Tilted beam on a box-shaped SRAM drain: why doesn't the cosine correction return the top area?

QUESTION

I model the sensitive drain of a scaled SRAM cell as a box with a = 500 nm, b = 600 nm and depth c = 400 nm. The beam is tilted by θ = 40° from the surface normal, in the plane of a and c.

My model assumes that a cell upsets when more than N_c = 27000 electron–hole pairs are created inside its box. I compare two ions, with assumed pair generation per unit path length
  ion A: g = 60 pairs/nm
  ion B: g = 180 pairs/nm

The array has M = 10⁶ such drains, and the fluence is Φ = 10⁷ ions/cm², counted on a plane perpendicular to the beam.

The effective-LET rule treats the tilted ion as a normally incident one with g/cos θ, and divides the upset count by MΦ cos θ. For a box, that should give the top area ab as soon as gc/cos θ exceeds N_c. What do the two ions really give, and what decides the difference?

ANSWER

The rule gives every track that hits the box the same length, c/cos θ. Tracks that cut through an edge of the box are shorter, and some of them enter through a side wall that the rule leaves out. Counting them properly gives a corrected cross-section of 0.514 ab for ion A and 1.29 ab for ion B.

Premises: tracks are straight and have no width, g is constant along a track, and the beam is uniform. Pairs made outside a box do not count towards its upset. Each upset is logged and the cell restored before its next ion arrives. LET is expressed here as g, which is proportional to energy loss per length when the mean energy per pair is fixed.

1. Path length through the box

Let x run along a from 0 to a, and let z run downwards from 0 to c. A track follows

  x = x₀ + z tan θ

where x₀ is the point at which its line crosses the plane z = 0. Write T = c tan θ for the sideways shift over the full depth, and take 0 < T < a. Here a/c = 1.25 and tan θ = 0.839, so the condition is met.

There are three groups of tracks:

  −T < x₀ < 0: in through the side, out through the bottom
    path = (x₀ + T)/sin θ

  0 ≤ x₀ ≤ a − T: in through the top, out through the bottom
    path = c/cos θ

  a − T < x₀ < a: in through the top, out through the side
    path = (a − x₀)/sin θ

The longest path is therefore l_max = c/cos θ = 522 nm.

2. Area with path greater than l

For 0 < l < l_max, the first group passes the test when x₀ > −T + l sin θ, and the last group when x₀ < a − l sin θ. The whole middle group passes. The accepted interval of x₀ has length

  a + T − 2l sin θ

An interval dx₀ covers an area b cos θ dx₀ perpendicular to the beam. Multiplying by b cos θ gives

  S(l) = b [a cos θ + c sin θ − 2l sin θ cos θ],  0 < l < c/cos θ

and S = 0 for l ≥ c/cos θ.

A check: integrating S(l) over l from 0 to l_max adds up path length times beam area, which must be the volume of the box. The integral is indeed abc.

3. Threshold paths

An upset needs gl > N_c, so the threshold path is l_c = N_c/g:

  ion A: l_c = 450 nm
  ion B: l_c = 150 nm

At normal incidence every path equals c = 400 nm. Ion A then causes no upsets, while ion B upsets over the full area ab = 3.00 × 10⁵ nm². At 40° both thresholds lie below l_max, so both ions can cause upsets and the formula applies to both.

4. Cross-sections and counts

The terms shared by both ions are

  a cos θ = 383 nm
  c sin θ = 257 nm

The subtracted term 2l_c sin θ cos θ is 443 nm for A and 148 nm for B. The brackets are then 197 nm and 492 nm. Multiplying by b = 600 nm:

  ion A: S = 1.18 × 10⁵ nm²
  ion B: S = 2.95 × 10⁵ nm²

The expected number of upsets is MΦS:

  ion A: 1.18 × 10⁴ upsets
  ion B: 2.95 × 10⁴ upsets

If one ion crosses several boxes, each upset drain counts separately, so the expected counts still add.

5. The cosine correction

Dividing the counts by MΦ cos θ gives the corrected cross-section K = S/cos θ:

  ion A: K = 1.54 × 10⁵ nm² = 0.514 ab
  ion B: K = 3.86 × 10⁵ nm² = 1.29 ab

The rule predicts K = ab = 3.00 × 10⁵ nm² for both. It is too high for A and too low for B, at the same tilt and in the same box.

6. What decides the difference

Put u = l_c/l_max = l_c cos θ/c, the threshold as a fraction of the longest path. Dividing S by ab cos θ gives

  K/(ab) = 1 + (c/a) tan θ (1 − 2u),  0 < u < 1

The two edge groups together span 2T in x₀, and a fraction 1 − u of them causes upsets. The rule in effect credits them with a span T, which is right at u = 1/2. A higher threshold loses more edge tracks than the rule allows for, and a lower one keeps more. Ion A has u = 0.862 and ion B has u = 0.287, hence the opposite signs.

The size of the departure is at most (c/a) tan θ, which is 0.671 here. To see the role of c/a, make the box 40 nm deep and lower N_c to 2700 pairs, keeping a, b, θ and both ions. Then u is unchanged, and K/(ab) becomes 0.951 for A and 1.03 for B. The departure shrinks in proportion to c/a.

7. What this does to your plot of K against effective LET

An ion that cannot upset the cell at normal incidence has l_c ≥ c, so u ≥ cos θ. In your original box, tan θ < a/c means cos θ > 0.625, which is above 1/2. Any such ion that starts to cause upsets within this tilt range therefore gives K below ab.

For ion A, upsets begin when c/cos θ passes l_c, at θ = 27.3°. Just past that tilt u is close to 1, and K jumps from zero to

  ab [1 − (c/a) tan θ] = 0.588 ab

At 40° the effective LET is higher, yet K has dropped to 0.514 ab. The rule would have K step up to ab and stay there.

The plot below shows K/(ab) against tilt for both ions, with the box kept at a = 500 nm, b = 600 nm and c = 400 nm, and N_c at 27000 pairs. Ion A jumps up from zero but stays below the rule's value, while ion B starts at that value and climbs away from it as the tilt grows.

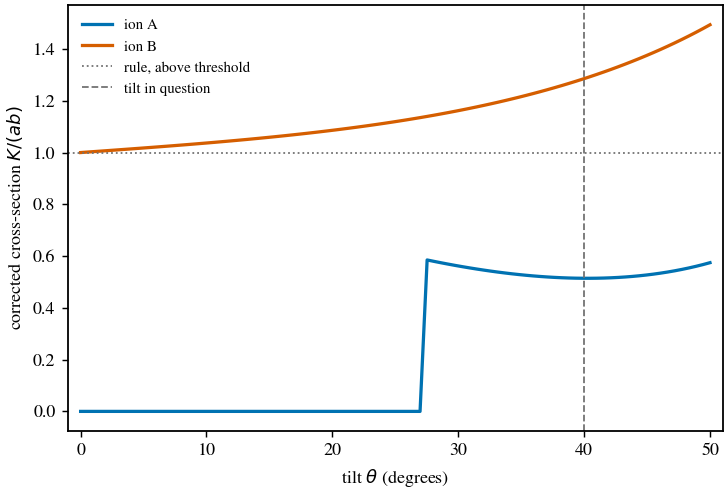

So for this box, compare the tilted counts directly with MΦS(N_c/g), keeping a, b and c at their given values and fitting only N_c, instead of first converting the counts to an effective LET.